Dear Clara,

When a wafer and its retaining ring are fixed to one rigid head, thinning the wafer shifts load from one to the other. The direction of that shift hangs on a single sign. For your 150 mm SiC wafer, thinned by 10 µm, the wrong sign turns a falling wafer pressure into a rising one. I set out the model first, then an attempt that contains the slip, then the repair and the cost of the error.

THE MODEL

The wafer has area A and the ring has area B. Both faces are flat and parallel to the pad, and the head moves up and down without tilting. The total downward force on the head, its weight included, is F. It is balanced by the normal reaction of the pad on the two faces. The gap between wafer and ring carries no load.

The pad is a Winkler foundation: at each point the pressure equals k times the local compression, and where the pad is not compressed the pressure is zero. The stiffness k is thus a pressure per unit length. The wafer pressure is p and the ring pressure is q. Since each face is flat and parallel to the pad, p and q are each uniform.

The protrusion d is the distance by which the wafer face stands out beyond the ring face, towards the pad. It is positive for a wafer that sticks out, zero for a flush one and negative for a recessed one. Depths are measured downwards from the undeformed pad surface, so a positive depth is a compression. The wafer face lies at depth z and the ring face at depth y.

For the numbers I take these assumed parameters:

  ring inner diameter: 152 mm
  ring outer diameter: 200 mm
  pad stiffness k: 2 kPa per µm
  total load F: 1000 N

I also assume that the wafer starts flush, that it thins uniformly, that its back stays fixed relative to the head, and that the ring does not wear. After a thickness H = 10 µm has gone, the protrusion is then d = −H. The areas are A = 177 cm² and B = 133 cm².  The pressures below are those of this model.

THE ATTEMPT, WHICH IS WRONG

Everything from here to the line "End of the wrong attempt" belongs to a faulty calculation.

(W1) The wafer face is at depth z, so p = k z.

(W2) The two faces are a distance d apart, so the ring face is at depth y = z + d.

(W3) The ring pressure is therefore q = k (z + d) = p + k d.

(W4) The load balance F = A p + B q becomes F = (A + B) p + k d B.

(W5) Solving for the wafer pressure gives p = (F − k d B)/(A + B).

With d = −H, the attempt finds a wafer pressure of 40.9 kPa and a ring pressure of 20.9 kPa. The flush wafer started at 32.3 kPa. The attempt concludes that the wafer is pressed harder as it thins, and that the load should be reduced during the polish to hold the wafer pressure steady.

End of the wrong attempt.

THE SYMPTOM

The obvious check is to add up the forces, and it does not help. From (W5) and (W3) the wrong pressures are

  p = (F − k d B)/(A + B) and q = (F + k d A)/(A + B).

In the sum A p + B q the two terms in d are −k d A B/(A + B) and +k d A B/(A + B). They cancel, and the sum is F. The load balance was used to find p, so it is satisfied whatever sign was put into the ring depth.

Checking the pressures of a flush wafer does not help either. At d = 0 the terms with d vanish, and both signs give p = q = F/(A + B).

What gives the slip away is the geometry. Divide each pressure by k to recover the depth of its face. The wrong numbers put the wafer face at 20.4 µm and the ring face at 10.4 µm. The wafer would then sit deeper in the pad than the ring, by 10 µm. But this wafer has lost 10 µm and started flush, so its face must be shallower than the ring face by that amount. The pressures describe a protruding wafer, while the input described a recessed one.

The same contradiction appears in symbols. The wrong pressures obey (p − q)/k = −d, whereas the definition of the protrusion demands z − y = +d.

THE FAULTY LINE

The fault is in (W2). A distance between two faces does not say which of them is deeper, and (W2) chose the ring. By the definition of d, a positive protrusion puts the wafer deeper. The line must read

  y = z − d.

Lines (W3) to (W5) follow correctly from (W2), so they carry its sign into the answer. Line (W1) stands.

THE MENDED DERIVATION

Suppose first that both faces touch the pad. The wafer compresses it by z and the ring compresses it by z − d. Hence

(1) p = k z and q = k (z − d) = p − k d.

The load balance is

(2) F = A p + B q = (A + B) p − k d B.

Solving (2) for p, and then using (1) for q, gives

(3) p = (F + k d B)/(A + B),

(4) q = (F − k d A)/(A + B).

A protruding wafer takes more than the mean pressure F/(A + B), and a recessed one takes less.

An energy argument reaches the same result without writing down a balance of forces. A compressed Winkler pad stores ½ k × (compression)² per unit area. Subtracting the work F z done by the constant load leaves the potential energy

  U(z) = ½ k A z² + ½ k B (z − d)² − F z.

Its derivative is k A z + k B (z − d) − F, which vanishes at z = (F + k d B)/(k (A + B)). The second derivative, k (A + B), is positive, so this is a minimum. Multiplying the depth by k returns (3).

The result holds while neither pressure is negative. From (4), the ring stays in contact if d ≤ F/(k A). From (3), the wafer stays in contact if d ≥ −F/(k B). With the assumed parameters the permitted range runs from −37.7 µm to +28.3 µm, and d = −10 µm lies inside it. At the upper limit (3) becomes p = F/A, which is the pressure of a wafer that carries the whole load. For a still larger protrusion the ring hangs free, p stays at F/A and q is zero. At the lower limit the roles are exchanged, and beyond it q = F/B and p = 0.

The wafer pressure falls and the ring pressure rises as the wafer recedes from the flush position, where the two curves cross; each curve turns flat where one of the faces loses contact. Plotted are p and q against the protrusion d, with the load held at 1000 N, the pad stiffness at 2 kPa per µm and both areas fixed. The vertical line marks your wafer after the polish, at d = −H.

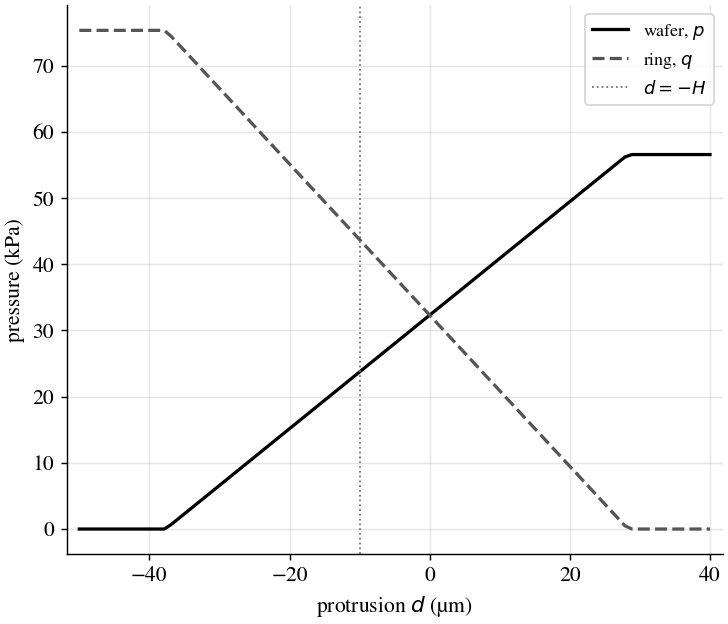

HOW MUCH LOAD MOVES

Write p₀ = F/(A + B) for the flush pressure. By (3), the force on the wafer differs from its flush value by

(5) A (p − p₀) = k d A B/(A + B).

This is the force that a protrusion d moves from the ring to the wafer. The factor in front of d is the stiffness of two springs, k A and k B, joined in series. In your setting d is negative, and 152 N moves from the wafer to the ring.

The mended pressures after the polish are

  wafer: 23.7 kPa
  ring: 43.7 kPa

Their difference is k H = 20 kPa, with the ring the more heavily pressed. Dividing by k puts the wafer face at 11.9 µm and the ring face at 21.9 µm. The wafer is now the shallower of the two by 10 µm, as the geometry requires.

THE SIZE OF THE ERROR IN PRESSURE

Subtracting (3) from (W5) gives

(6) p(wrong) − p(right) = −2 k d B/(A + B).

The factor 2 arises because the wrong formula moves the pressure away from p₀ by the right amount in the wrong direction. At d = −H the wrong wafer pressure is too high by 17.2 kPa.

It helps to define the pure number

(7) g = k H B/F,

which is 0.265 here. The right wafer pressure at the end is p₀ (1 − g), and the wrong one is p₀ (1 + g). Relative to the right value, the error is 2g/(1 − g), or 72.3 %.

THE SIZE OF THE ERROR IN POLISHING TIME

The pressure changes throughout the polish, so the error also enters the time you would plan. Take Preston's law, in which the removal rate is C v p, with a constant coefficient C and a constant relative speed v. Let the head settle into force balance at every stage. When a fraction u of the thickness H has been removed, d = −u H, and (3) gives

(8) p(u) = p₀ (1 − g u).

The wafer pressure falls as material goes, so the removal slows down. With the wrong sign the bracket would be 1 + g u, and the removal would speed itself up.

Let T₀ = H/(C v p₀) be the time the polish would take if the pressure stayed at p₀. Removing the fraction du takes the time T₀ du/(1 − g u). Integrating from u = 0 to u = 1 gives

(9) T(right) = T₀ × [−ln(1 − g)]/g,

and the wrong sign gives

(10) T(wrong) = T₀ × [ln(1 + g)]/g.

In units of T₀ these are 1.16 and 0.887. The right time is 1.31 times the wrong one. This ratio contains neither C nor v, so you need not know the Preston coefficient to judge the error.

Suppose you stop the polish at the wrong time. The fraction u then removed follows from

  −ln(1 − g u)/g = ln(1 + g)/g.

Hence 1 − g u = 1/(1 + g), and therefore u = 1/(1 + g). Instead of 10 µm you would have removed 7.90 µm, and 2.10 µm would still be left to take off.

WHAT THE SIGN MEANS FOR THE LOAD SETTING

Suppose you want to hold the wafer pressure at p₀ while the wafer recedes. Setting d = −u H in (3), and asking for p = p₀, gives the load

(11) F(u) = F + k u H B,

where F on the right is the starting load. At the end of the polish the load must have risen by k H B = 265 N, to 1270 N. The ring pressure is then p₀ + k H = 52.3 kPa, because the ring stays deeper than the wafer by H.

The wrong formula asks for a reduction by the same 265 N. If you followed it, the true wafer pressure at d = −H would be

  p = (F − 2 k H B)/(A + B) = p₀ (1 − 2g),

which is 15.2 kPa instead of the intended 32.3 kPa. The reduction, meant to remove a supposed excess, would double the actual shortfall from p₀ g to 2 p₀ g.

There is also a geometric remedy. A rigid shim of thickness H behind the thinned wafer brings its face back to d = 0. By (3), the wafer pressure then returns to p₀ at the original load.

A shim also gives you an experimental test of the sign. Keep F fixed and place a rigid shim of thickness e behind the wafer, with both faces in contact before and after. The protrusion rises by e, and (3) raises the wafer pressure by k e B/(A + B). Under Preston's law, with C and v unchanged, the removal rate just after the change must be higher than just before it. Formula (W5) predicts a lower rate. The two predictions differ in direction, so the comparison needs no value of k.

IF THE WAFER DOES NOT START FLUSH

Let the initial protrusion be d₀. After the polish it is d₀ − H. If both faces stay in contact throughout, (3) changes the wafer pressure by

(12) Δp = −k H B/(A + B),

whatever d₀ was. With the assumed parameters this is −8.58 kPa. The wrong formula gives the same magnitude with a plus sign. By (6), its error in the final pressure itself is 2 k (H − d₀) B/(A + B). That error vanishes for d₀ = H, when the wafer ends flush. In that case a correct final pressure would hide a wrong initial one, so compare the two formulas at a stage where d is not zero.

Before using a pair of pressures calculated with both faces in contact, form (p − q)/k. It must return the protrusion you put in, with its sign.

Yours,
Henrik